\section{Edge debonding of an equal-thickness pair: a four-fibre model}

Two wafers of thickness $h$ and plane-strain modulus $E'$ are bonded face to face, and their natural strains along the crack direction, at fixed width strain, differ by the plane-strain mismatch $e$. A long crack that enters from the edge along the bond releases, per unit area of new crack,
\begin{equation}
G_{\mathrm{free}}=\frac{E'e^{2}h}{16},\qquad
G_{\mathrm{flat}}=\frac{E'e^{2}h}{4}.
\label{eq:result}
\end{equation}
The first value holds if the pair may bend, the second if it is held flat until it debonds. This page derives both from a model in which each wafer is replaced by two elastic fibres, puts in numbers for two glass sheets joined by a thin frit, and compares the model with continuous wafers.

\subsection{Premises and conventions}

\begin{itemize}
\item The crack runs along $x$, the thickness direction is $z$, and the bond lies at $z=0$. The upper wafer fills $0<z<h$, the lower one $-h<z<0$.
\item Both wafers are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$, so that $E'=E/(1-\nu^{2})$.
\item The strain $\varepsilon_y$ across the width is uniform and keeps its value during debonding (plane strain).
\item The frit has zero thickness and stores no energy. It forces the two wafers to deform as one plate.
\item In the bonded pair, plane cross-sections stay plane. The strain along $x$ is therefore $\varepsilon_0+\kappa z$, with curvature $\kappa$ positive when the upper side is the longer one.
\item Energies $W$ are per unit area of the bonded pair.
\end{itemize}

\subsection{What the mismatch $e$ means}

Let $\theta$ be the free thermal strain of a wafer since the frit set. With zero stress along $z$, the elastic energy density is
\begin{equation}
\frac{E}{2(1-\nu^2)}\left(p^2+q^2+2\nu pq\right)
=\frac{E'}{2}(p+\nu q)^2+\frac{E}{2}q^2,
\label{eq:split}
\end{equation}
where $p=\varepsilon_x-\theta$ and $q=\varepsilon_y-\theta$. The last term depends on $\varepsilon_y$ and $\theta$, which debonding does not change, so it cancels from the energy released and is left out of all energies below. The first term equals $\tfrac12E'(\varepsilon_x-\eta)^2$ with the natural strain
\begin{equation}
\eta=(1+\nu)\theta-\nu\varepsilon_y .
\end{equation}
The term in $\varepsilon_y$ is common to both wafers. The plane-strain mismatch is thus
\begin{equation}
e=\eta_{\mathrm{up}}-\eta_{\mathrm{low}}=(1+\nu)(\theta_{\mathrm{up}}-\theta_{\mathrm{low}}).
\end{equation}
The factor $1+\nu$ is already inside $e$ and must not be applied a second time in \eqref{eq:result}. Strains along $x$ are measured from the mean of the two natural strains, so the upper wafer has natural strain $+e/2$ and the lower one $-e/2$.

\subsection{Why two fibres per wafer}

A wafer that deforms with plane cross-sections has two stiffnesses per unit width: $E'h$ against stretching and $E'h^3/12$ against bending about its own mid-plane. The model has to reproduce both.

One fibre at the mid-plane can carry the stretching stiffness, but it has no bending stiffness. A pair built from two such fibres, at $z=\pm h/2$, loses all its energy at $\kappa=e/h$, because each fibre then reaches its natural strain. That model would give $G_{\mathrm{free}}=0$.

Two fibres per wafer suffice. Give each the stiffness $E'h/2$ and place them at distances $\pm d$ from the mid-plane. Their bending stiffness is $2(E'h/2)d^2=E'hd^2$, and matching it to the wafer fixes
\begin{equation}
E'hd^{2}=\frac{E'h^{3}}{12}\quad\Longrightarrow\quad d=\frac{h}{2\sqrt3}.
\label{eq:d}
\end{equation}
The bonded pair then consists of four fibres, at
\begin{equation}
z_i=\frac h2+d,\quad \frac h2-d,\quad -\frac h2+d,\quad -\frac h2-d ,
\end{equation}
with signs $s_i=+1,+1,-1,-1$ for the natural strains $s_ie/2$.

\subsection{Energy of the bonded pair}

Each fibre stores half its stiffness times the square of its elastic strain:
\begin{equation}
W(\varepsilon_0,\kappa)=\frac{E'h}{4}\sum_{i=1}^{4}\left(\varepsilon_0+\kappa z_i-\frac{s_ie}{2}\right)^2 .
\label{eq:W}
\end{equation}
The sums needed are
\begin{equation}
\sum z_i=\sum s_i=0,\qquad \sum s_iz_i=2h,\qquad
\sum z_i^2=h^2+4d^2=\frac{4h^2}{3}.
\end{equation}
They turn \eqref{eq:W} into
\begin{equation}
W=\frac{E'h}{4}\left(4\varepsilon_0^2+\frac{4h^2}{3}\kappa^2-2he\,\kappa+e^2\right).
\label{eq:Wquad}
\end{equation}
No external force acts along $x$, so $\varepsilon_0$ takes the value that minimises $W$, which is $\varepsilon_0=0$ in both cases below.

\paragraph{Held flat.} Two rigid, frictionless plates keep $\kappa=0$ and leave $\varepsilon_0$ free. Then
\begin{equation}
W_{\mathrm{flat}}=\frac{E'e^2h}{4}.
\end{equation}

\paragraph{Free to bend.} Setting $\partial W/\partial\kappa=0$ gives
\begin{equation}
\frac{8h^2}{3}\kappa=2he\quad\Longrightarrow\quad \kappa=\frac{3e}{4h},
\label{eq:kappa}
\end{equation}
and \eqref{eq:Wquad} becomes
\begin{equation}
W_{\mathrm{free}}=\frac{E'h}{4}\left(\frac34-\frac32+1\right)e^2=\frac{E'e^2h}{16}.
\end{equation}
Bending removes three quarters of the energy stored in the flat pair.

The same difference follows from the work of the hold. At $\kappa=0$ the hold has to supply a moment per unit width of magnitude
\begin{equation}
M_0=\left|\frac{\partial W}{\partial\kappa}\right|_{\kappa=0}=\frac{E'h^2e}{2}.
\end{equation}
Flattening a bent pair raises this moment linearly from zero while the curvature falls from $3e/(4h)$ to zero. The work done is
\begin{equation}
\frac12M_0\,\frac{3e}{4h}=\frac{3E'e^2h}{16}=W_{\mathrm{flat}}-W_{\mathrm{free}} .
\end{equation}
The larger release rate of the flat pair is therefore the mismatch energy of the bent pair plus the work spent on flattening it.

\subsection{Debonding cell by cell}

Divide a pair of length $L$ into cells of length $b$ along $x$. In a debonded cell the upper and lower fibre pairs no longer share $\varepsilon_0$ and $\kappa$. Each wafer takes its natural strain, $+e/2$ or $-e/2$, with zero curvature, and its energy vanishes. With a crack of length $a$, the energy per unit width is
\begin{equation}
\Pi(a)=(L-a)\,W_{\mathrm{bonded}} .
\end{equation}
When one more cell opens, $a$ grows by $b$ and the energy falls by $b\,W_{\mathrm{bonded}}$. External work is zero in both cases: the free pair carries no load, and the plates of the flat pair do not move. The release rate is
\begin{equation}
G=-\frac{\Pi(a+b)-\Pi(a)}{b}=W_{\mathrm{bonded}},
\label{eq:G}
\end{equation}
independent of $a$ and $b$. Inserting $W_{\mathrm{free}}$ or $W_{\mathrm{flat}}$ gives \eqref{eq:result}.

The debonded arms leave the last bonded cross-section in the same direction, and both are straight. Their mid-planes stay a distance $h$ apart, so the crack faces slide over each other without opening. This sliding is taken to be frictionless. At the wafer edge the slip is $ea$.

\subsection{Numbers for two glass sheets}

The sheets are 200 $\mu$m thick. The model assumes a plane-strain modulus $E'$ of 75 GPa for both, a mismatch $e$ of 5 × 10⁻⁴, and a debonding energy $\Gamma$ of the frit joint of 0.5 J/m$^2$ for a sliding crack. All results below belong to this model system.

The fibres sit at a distance $d$ of 57.7 $\mu$m from each mid-plane. The free pair bends with a curvature of 1.88 m$^{-1}$, which is a radius of 0.533 m. The release rates are
\begin{itemize}
\item free to bend: 0.234 J/m$^2$;
\item held flat: 0.938 J/m$^2$.
\end{itemize}

A long edge crack can run when $G\ge\Gamma$. Here $\Gamma$ lies between the two values: a long edge crack does not run in the free pair, but runs in the same pair when it is held flat. For a crack of 5 mm the slip at the edge of the debonded pair is 2.50 $\mu$m.

The fibre stresses follow from the elastic strain $\kappa z_i-s_ie/2$. With \eqref{eq:kappa} and \eqref{eq:d}, the free pair has elastic strains
\begin{equation}
\frac{\sqrt3-1}{8}e,\quad -\frac{\sqrt3+1}{8}e,\quad \frac{\sqrt3+1}{8}e,\quad -\frac{\sqrt3-1}{8}e
\label{eq:fib}
\end{equation}
from top to bottom. Multiplied by $E'$ they give the stresses in the table, where tension is positive.

\begin{center}
\begin{tabular}{lrrr}
Fibre & $z$ ($\mu$m) & flat (MPa) & free (MPa)\\
\hline
upper, outer & 158 & −18.8 & 3.43\\
upper, inner & 42.3 & −18.8 & −12.8\\
lower, inner & −42.3 & 18.8 & 12.8\\
lower, outer & −158 & 18.8 & −3.43\\
\end{tabular}
\end{center}

Bending reverses the sign of the stress in the two outer fibres and lowers its magnitude in all four. The squares of the strains in \eqref{eq:fib} add up to $e^2/4$, compared with $e^2$ in the flat pair. This is the factor of four between the release rates.

\subsection{Comparison with continuous wafers}

\paragraph{Equal wafers.} For continuous wafers the sum in \eqref{eq:W} is replaced by an integral:
\begin{equation}
W=\frac{E'}{2}\left[\int_0^h\left(\varepsilon_0+\kappa z-\frac e2\right)^2dz
+\int_{-h}^0\left(\varepsilon_0+\kappa z+\frac e2\right)^2dz\right].
\label{eq:cont}
\end{equation}
Within each wafer the integrand is a quadratic polynomial in the distance $\zeta$ from the mid-plane. The integrals of $1$, $\zeta$ and $\zeta^2$ over the thickness are $h$, $0$ and $h^3/12$. Two fibres of weight $h/2$ at $\zeta=\pm d$ give $h$, $0$ and $hd^2$, which are the same three numbers by \eqref{eq:d}. Equations \eqref{eq:W} and \eqref{eq:cont} are therefore identical for every $\varepsilon_0$ and $\kappa$, and the four-fibre model reproduces the energy of the continuous pair without error under the stated premises.

\paragraph{The crack front.} In continuous wafers the deformation near the crack front is not that of a plane cross-section. If the front is far from both ends of the pair, this region moves along unchanged as the crack grows. An advance $da$ then replaces a length $da$ of uniformly bonded pair by a length $da$ of wafers without stress along $x$. The energy of the front region cancels, and $G=W_{\mathrm{bonded}}$ as in \eqref{eq:G}. This is the meaning of a steady release rate.

\paragraph{Unequal wafers.} Let wafer $i$ have stretching stiffness $A_i=E'_ih_i$ and bending stiffness $D_i=E'_ih_i^3/12$, and let $c$ be the distance between the mid-planes. Index 1 is the upper wafer. The bond puts the upper wafer under a compressive force $P$ per unit width and the lower one under an equal tension. The difference of the mid-plane strains has to equal $\kappa c$, and the total moment has to vanish:
\begin{equation}
e-P\left(\frac1{A_1}+\frac1{A_2}\right)=\kappa c,\qquad (D_1+D_2)\kappa=Pc .
\end{equation}
Eliminating $\kappa$ gives $P$. The stored energy is
\begin{equation}
\frac{P^2}{2}\left(\frac1{A_1}+\frac1{A_2}\right)+\frac{D_1+D_2}{2}\kappa^2=\frac{Pe}{2},
\end{equation}
so that
\begin{equation}
G_{\mathrm{free}}=\frac{e^2}{2}\left(\frac1{A_1}+\frac1{A_2}+\frac{c^2}{D_1+D_2}\right)^{-1}.
\label{eq:general}
\end{equation}
Holding the pair flat sets $\kappa=0$ in the strain condition, and the term with $c^2$ drops out. For equal wafers with $c=h$, the stretching terms add up to $2/(E'h)$ and the bending term is $6/(E'h)$. The total compliance is $8/(E'h)$ for the free pair and $2/(E'h)$ for the flat one, which returns both parts of \eqref{eq:result}.

\subsection{Practice}

\paragraph{1. Largest safe mismatch.} Find the mismatch at which a long edge crack starts to run, for the free and for the flat pair.

Setting $G=\Gamma$ in \eqref{eq:result} gives
\begin{equation}
e_{\mathrm{free}}=4\sqrt{\frac{\Gamma}{E'h}},\qquad e_{\mathrm{flat}}=2\sqrt{\frac{\Gamma}{E'h}} .
\end{equation}
The model values are 7.30 × 10⁻⁴ and 3.65 × 10⁻⁴. Holding the pair flat halves the mismatch it can bear.

\paragraph{2. Largest safe thickness.} Keep $e$, $E'$ and $\Gamma$, and find the sheet thickness at which $G=\Gamma$.

The free pair gives $h=16\Gamma/(E'e^2)$, which is 427 $\mu$m. The flat pair gives $h=4\Gamma/(E'e^2)$, which is 107 $\mu$m. The sheets of this page lie between the two limits.

Both limiting mismatches fall as the sheets get thicker, and the curve for the free pair stays twice as high as that for the flat pair. They are plotted against $h$ for $E'$ = 75 GPa and $\Gamma$ = 0.5 J/m$^2$. Between the curves, where the point for the sheets of this page lies, a long edge crack runs only if the pair is held flat; above both it runs in either case, and below both in neither.

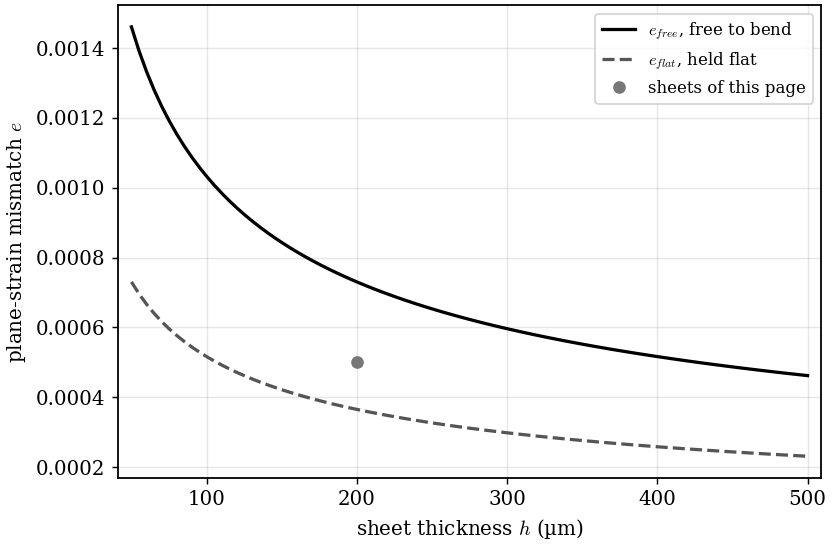

\paragraph{3. A frit of finite thickness.} Let the frit have thickness $t$, no stiffness along $x$, and enough shear stiffness to keep cross-sections plane. Find $G_{\mathrm{free}}$.

The mid-planes are now $c=h+t$ apart. Equation \eqref{eq:general} gives
\begin{equation}
G_{\mathrm{free}}(t)=\frac{E'e^2h}{4\left[1+3(1+t/h)^2\right]} .
\end{equation}
For an assumed frit thickness of 5 $\mu$m the release rate is 0.226 J/m$^2$, lower than the value at $t=0$ by 3.7 percent. The flat value does not depend on $t$, because $c$ does not enter it.